# Slave bosons at half filling: a wrong Mott transition and its repair

The Kotliar–Ruckenstein saddle point reduces the half-filled Hubbard model to a minimisation over one variable. **The attempt in Section 2 contains one faulty line, and its answer is wrong.** The premises in Section 1 are sound. At each **Predict**, work out the next step before reading on.

## 1. Premises and conventions

Take the one-band Hubbard model on a large, translation-invariant lattice,

$$H=\sum_{i\ne j,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},$$

with $U\ge0$, one electron per site and zero temperature. Energies are quoted per site. The double occupancy is the probability $x=\langle n_{i\uparrow}n_{i\downarrow}\rangle$, so the interaction energy is $Ux$.

The band energies $\varepsilon_k$ have a semicircular density of states of half-width $D$, normalised to 1 for each spin:

$$\rho(\varepsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\varepsilon^2},\qquad |\varepsilon|\le D.$$

At $U=0$ both spins fill the lower half of the band, and the kinetic energy is

$$\varepsilon_0=2\int_{-D}^{0}\varepsilon\,\rho(\varepsilon)\,\mathrm d\varepsilon=\frac{4}{\pi D^2}\left(-\frac{D^3}{3}\right)=-\frac{4D}{3\pi}.$$

We abbreviate $\kappa=|\varepsilon_0|$ and $u=U/(8\kappa)$.

Each site receives two fermions $f_\sigma$ and four bosons $\hat e$, $\hat p_\uparrow$, $\hat p_\downarrow$, $\hat d$, with hats marking the boson operators. The empty, singly occupied and doubly occupied states are

$$\hat e^\dagger|\mathrm{vac}\rangle,\qquad \hat p_\sigma^\dagger f_\sigma^\dagger|\mathrm{vac}\rangle,\qquad \hat d^\dagger f_\uparrow^\dagger f_\downarrow^\dagger|\mathrm{vac}\rangle.$$

Three constraints, one for completeness and one for each spin, select these physical states:

$$\hat e^\dagger\hat e+\sum_\sigma\hat p_\sigma^\dagger\hat p_\sigma+\hat d^\dagger\hat d=1,\qquad f_\sigma^\dagger f_\sigma=\hat p_\sigma^\dagger\hat p_\sigma+\hat d^\dagger\hat d.\tag{1}$$

With $\bar\sigma$ the spin opposite to $\sigma$, the electron operator is $c_\sigma=\hat z_\sigma f_\sigma$, where

$$\hat z_\sigma=\left(1-\hat d^\dagger\hat d-\hat p_\sigma^\dagger\hat p_\sigma\right)^{-1/2}\left(\hat e^\dagger\hat p_\sigma+\hat p_{\bar\sigma}^\dagger\hat d\right)\left(1-\hat e^\dagger\hat e-\hat p_{\bar\sigma}^\dagger\hat p_{\bar\sigma}\right)^{-1/2}.\tag{2}$$

When an electron of spin $\sigma$ is removed, the site holds the boson $\hat p_\sigma$ or $\hat d$ beforehand and $\hat e$ or $\hat p_{\bar\sigma}$ afterwards. Both outer factors then equal 1, so $\hat z_\sigma f_\sigma$ acts on physical states as $c_\sigma$ does.

The paramagnetic saddle point replaces the bosons by static, uniform, non-negative numbers $e$, $p_\uparrow=p_\downarrow=p$ and $d$. Uniform Lagrange multipliers impose (1) on average, and the allowed solution of lowest energy is selected. These premises set the range of validity of the mended results.

**Predict.** What happens to the band when $\hat z_\sigma$ becomes a number $z$?

Each hop involves two sites, so it acquires the factor $q=z^2$. The fermions have the dispersion $q\varepsilon_k$, and half filling puts the Fermi level at the band centre. The kinetic energy is therefore $-q\kappa$. With the energy $\omega$ measured from the Fermi level, $c_\sigma=zf_\sigma$ gives the electron Green function

$$G(k,\omega)=\frac{q}{\omega-q\varepsilon_k}.$$

Its residue is the quasiparticle weight $Z=q$, and the narrowed band has the mass ratio $m^*/m=1/q$. We call a solution with $q>0$ a metal and one with $q=0$ an insulator.

## 2. The wrong attempt

One of the lines (A1) to (A5) introduces the error, and the later lines inherit it.

**Predict.** How many of $e$, $p$ and $d$ remain independent at half filling?

One remains. With $\langle f_\sigma^\dagger f_\sigma\rangle=1/2$, the constraints read $p^2+d^2=1/2$ and $e^2+2p^2+d^2=1$. Hence

$$e=d,\qquad p^2=\tfrac12-d^2,\qquad 0\le d^2\le\tfrac12.\tag{A1}$$

Each outer bracket in (2) becomes $1/2$, and the middle bracket becomes $2pd$. Thus $z=4pd$ and

$$q=(4pd)^2=8d^2(1-2d^2).\tag{A2}$$

The attempt now argues that the boson $d$ stands for doubly occupied sites, each of which costs $U$. It writes

$$x=d,\qquad E_{\mathrm w}=-8\kappa d^2(1-2d^2)+Ud,\tag{A3}$$

where the subscript w marks a result of the wrong attempt. Stationarity requires

$$\frac{\partial E_{\mathrm w}}{\partial d}=8\kappa\left[u-2d(1-4d^2)\right]=0.\tag{A4}$$

For small positive $u$ there are two positive roots. The slope is negative between them, so the larger root is the minimum. It starts from $d=1/2$ at $u=0$ and decreases as $u$ grows.

**Predict.** Does this minimum slide continuously down to $d=0$?

It does not. Factor the energy as

$$E_{\mathrm w}=8\kappa d\left[u-d(1-2d^2)\right].$$

The insulator $d=0$ has zero energy, so the metal lies lower as long as $u$ is below the maximum of $d(1-2d^2)$. That maximum is at $d^2=1/6$ and equals $\sqrt6/9$. At this point (A2) gives $q=8/9$, and the attempt concludes:

$$U_{\mathrm w}=\frac{\sqrt6}{9}\,8\kappa=\frac{32\sqrt6}{27\pi}D,\qquad Z\text{ jumps from }\tfrac89\text{ to }0.\qquad\textbf{(wrong)}\tag{A5}$$

This is a first-order transition out of a metal whose mass ratio has reached no more than $9/8$.

## 3. The symptom

**Predict.** At $U=0$ the ground state is the Fermi sea. What are its $Z$ and $x$, and does the attempt reproduce both?

The Fermi sea has $Z=1$. The attempt has $d=1/2$ at $U=0$, so (A2) gives $q=1$ and this test is passed. The test cannot detect an error in the interaction term, because that term vanishes at $U=0$.

In the Fermi sea the two spins are independent, and therefore

$$x=\langle n_\uparrow\rangle\langle n_\downarrow\rangle=\tfrac14.$$

The attempt gives $x=d=1/2$. **It assigns free electrons twice their double occupancy.**

The value $1/2$ also contradicts the attempt's own kinetic energy. At half filling a site is empty with probability $1-\langle n_\uparrow\rangle-\langle n_\downarrow\rangle+x=x$, so it is singly occupied with probability $1-2x$. For $x=1/2$ no site is singly occupied. Any hop then creates two singly occupied sites and leads to an orthogonal state, so the mean kinetic energy is zero. The attempt claims $-\kappa$ for the same state.

**Predict.** Can an energy test expose the error at $U>0$?

Use the Fermi sea as a trial state. By the variational principle, the ground-state energy obeys

$$E_{\mathrm{ground}}\le -\kappa+\frac U4.\tag{3}$$

On the metallic branch of the attempt, $q\le1$ and $d\ge1/\sqrt6>1/4$, so $E_{\mathrm w}>-\kappa+U/4$ for $U>0$. The attempt's optimised metal lies above the uncorrelated state from which it started.

## 4. The faulty line

**Predict.** Which line first uses $d$ in a way that conflicts with the constraints (1)?

It is **(A3), which confuses the amplitude $d$ with the double occupancy $d^2$**. On the four physical states, $n_\uparrow n_\downarrow$ has the same eigenvalues as the number operator $\hat d^\dagger\hat d$: 1 on the doubly occupied state and 0 on the others. The saddle point replaces each of $\hat d^\dagger$ and $\hat d$ by $d$, so

$$x=\langle\hat d^\dagger\hat d\rangle=d^2.$$

Lines (A1) and (A2) are correct and already treat $e^2$, $p^2$ and $d^2$ as probabilities. At $U=0$ all four amplitudes equal $1/2$. Their squares add up to 1, whereas the amplitudes themselves add up to 2.

A symmetry exposes the same line. Reversing the signs of $\hat e$ and $\hat d$ on every site reverses $\hat z_\sigma$, but leaves the hopping products, the constraints and $\hat d^\dagger\hat d$ unchanged. The energy, continued to negative amplitudes, must therefore be even in $d$. The term $Ud$ is odd.

The faulty term also explains the jump in (A5). Near $d=0$ the kinetic gain is of order $d^2$, so a cost linear in $d$ makes the insulator a local minimum for every $U>0$. A metallic minimum cannot then merge continuously with it.

## 5. The mended derivation

Keep (A1) and (A2), and set $x=d^2$. The hopping factor is then the half-filling Gutzwiller factor $q=8x(1-2x)$, and the energy is

$$E=-8\kappa d^2(1-2d^2)+Ud^2=16\kappa x^2-8\kappa(1-u)x.\tag{4}$$

**Predict.** Gain and cost now both begin at order $d^2$. At which $U$ does their sum change sign at that order?

The coefficient of $d^2$ is $U-8\kappa$, which changes sign at $U=8\kappa$. To find the global minimum, complete the square:

$$E=16\kappa\left(x-\frac{1-u}{4}\right)^2-\kappa(1-u)^2.$$

For $u<1$ the square vanishes at an allowed value of $x$. For $u\ge1$ the energy increases over the whole interval $0\le x\le1/2$, and the minimum is the insulator $x=0$. The critical interaction and the double occupancy are therefore

$$\boxed{U_c=8|\varepsilon_0|=\frac{32D}{3\pi},\qquad d^2=\frac14\left(1-\frac{U}{U_c}\right)\quad(U\le U_c).}\tag{5}$$

**Predict.** Insert (5) into $q$. Does the quasiparticle weight still jump?

Since $8x=2(1-u)$ and $1-2x=(1+u)/2$, their product is

$$\boxed{Z=1-\left(\frac{U}{U_c}\right)^2\quad(U\le U_c).}\tag{6}$$

The weight falls continuously to zero, and $m^*/m=1/Z$ diverges as $U$ approaches $U_c$ from below. This is the Brinkman–Rice transition.

Now repeat the tests of Section 3. At $U=0$, equations (5) and (6) give $x=1/4$ and $Z=1$. The energy of the metal is

$$E=-\kappa(1-u)^2=-\kappa+\frac U4-\frac{U^2}{64\kappa},$$

which lies below the right-hand side of (3) for $0<U\le U_c$. Both symptoms have disappeared.

## 6. The size of the error

The setting is the metallic phase of V₂O₃ near the Mott transition. We represent it by a model: one half-filled semicircular band with an assumed half-width $D$ of 1 eV and an assumed interaction $U$ of 3 eV. For comparison we also take a weaker assumed interaction of 0.5 eV. All numbers below belong to this model and are not properties of the material.

The kinetic scale is $\kappa$ = 0.424 eV. The mended transition lies at $U_c$ = 3.40 eV, while the attempt places it at $U_{\mathrm w}$ = 0.924 eV. The ratio $U_{\mathrm w}/U_c=\sqrt6/9$ is independent of $D$, and the wrong threshold is too low by 72.8 %.

**Predict.** The interaction of 3 eV corresponds to $U/U_c$ = 0.884. Which phase does each calculation find?

This interaction lies between $U_{\mathrm w}$ and $U_c$, so the attempt finds an insulator where the mended saddle point finds a metal.

| $U$ (eV) | Calculation | Phase | Double occupancy | $Z$ | Energy (meV) |
|---|---|---|---|---|---|
| 3 | wrong | insulator | 0 | 0 | 0 |
| 3 | mended | metal | 0.0291 | 0.219 | −5.75 |
| 0.5 | wrong | metal | 0.458 | 0.974 | −184 |
| 0.5 | mended | metal | 0.213 | 0.978 | −309 |

Near the transition the attempt loses a metal with $m^*/m$ = 4.56. That metal has the amplitude $d$ = 0.171 and gains a kinetic energy $q\kappa$ of 93.1 meV over the insulator. Its interaction cost $Ud^2$ is 87.3 meV, which is less than the gain. Line (A3) charges the same state $Ud$, or 512 meV, which exceeds the gain and removes the metal.

At the weaker interaction the two values of $Z$ differ by less than one percent, although the wrong double occupancy is more than twice the mended one. The energy test separates them: the bound (3) is −299 meV, with the mended energy below it and the wrong energy above it.

The quasiparticle weight $Z$ of both calculations is plotted against $U$ for $D$ = 1 eV. The curves nearly coincide at weak interaction, but the wrong one jumps from $8/9$ to zero at $U_{\mathrm w}$ = 0.924 eV, while the mended one follows (6) and vanishes continuously at $U_c$ = 3.40 eV. Everywhere between the two marked interactions, the attempt finds an insulator in place of the metal.

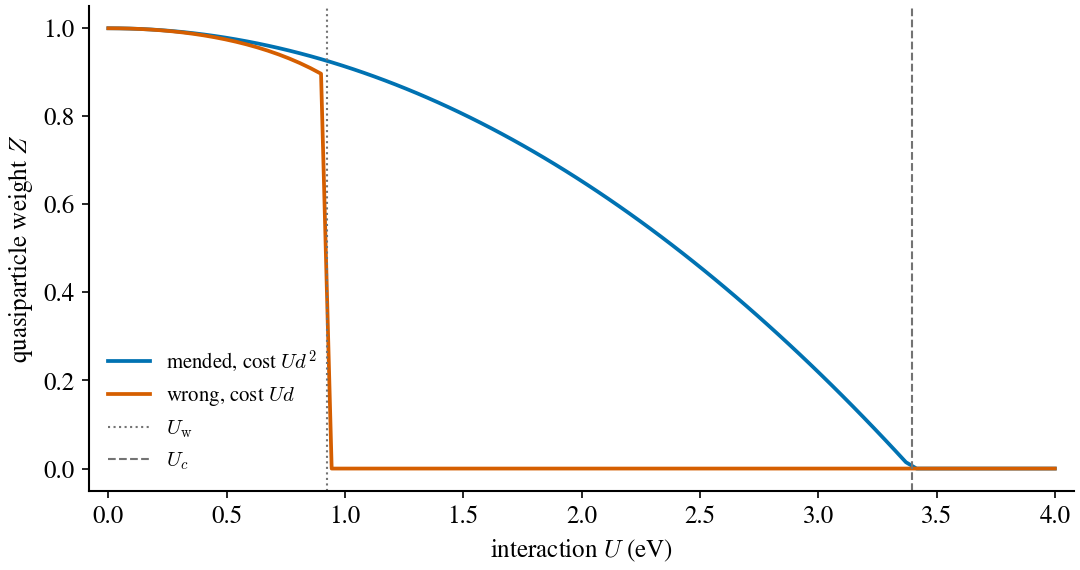

**Predict.** Suppose the minimisation is done correctly, but $d$ is reported as the double occupancy at the very end. Does the relative error shrink near the transition?

The relative error grows. The values of $U_c$ and $Z$ are then correct, but the reported double occupancy is too large by the factor

$$\frac{d}{d^2}=\frac{2}{\sqrt{1-U/U_c}}.$$

This factor is 2 at $U=0$ and diverges at $U_c$, because the amplitude vanishes as the square root of $1-U/U_c$ while the probability vanishes linearly. In the model at 3 eV, the reported value would be 0.171 in place of 0.0291, too large by a factor of 5.86.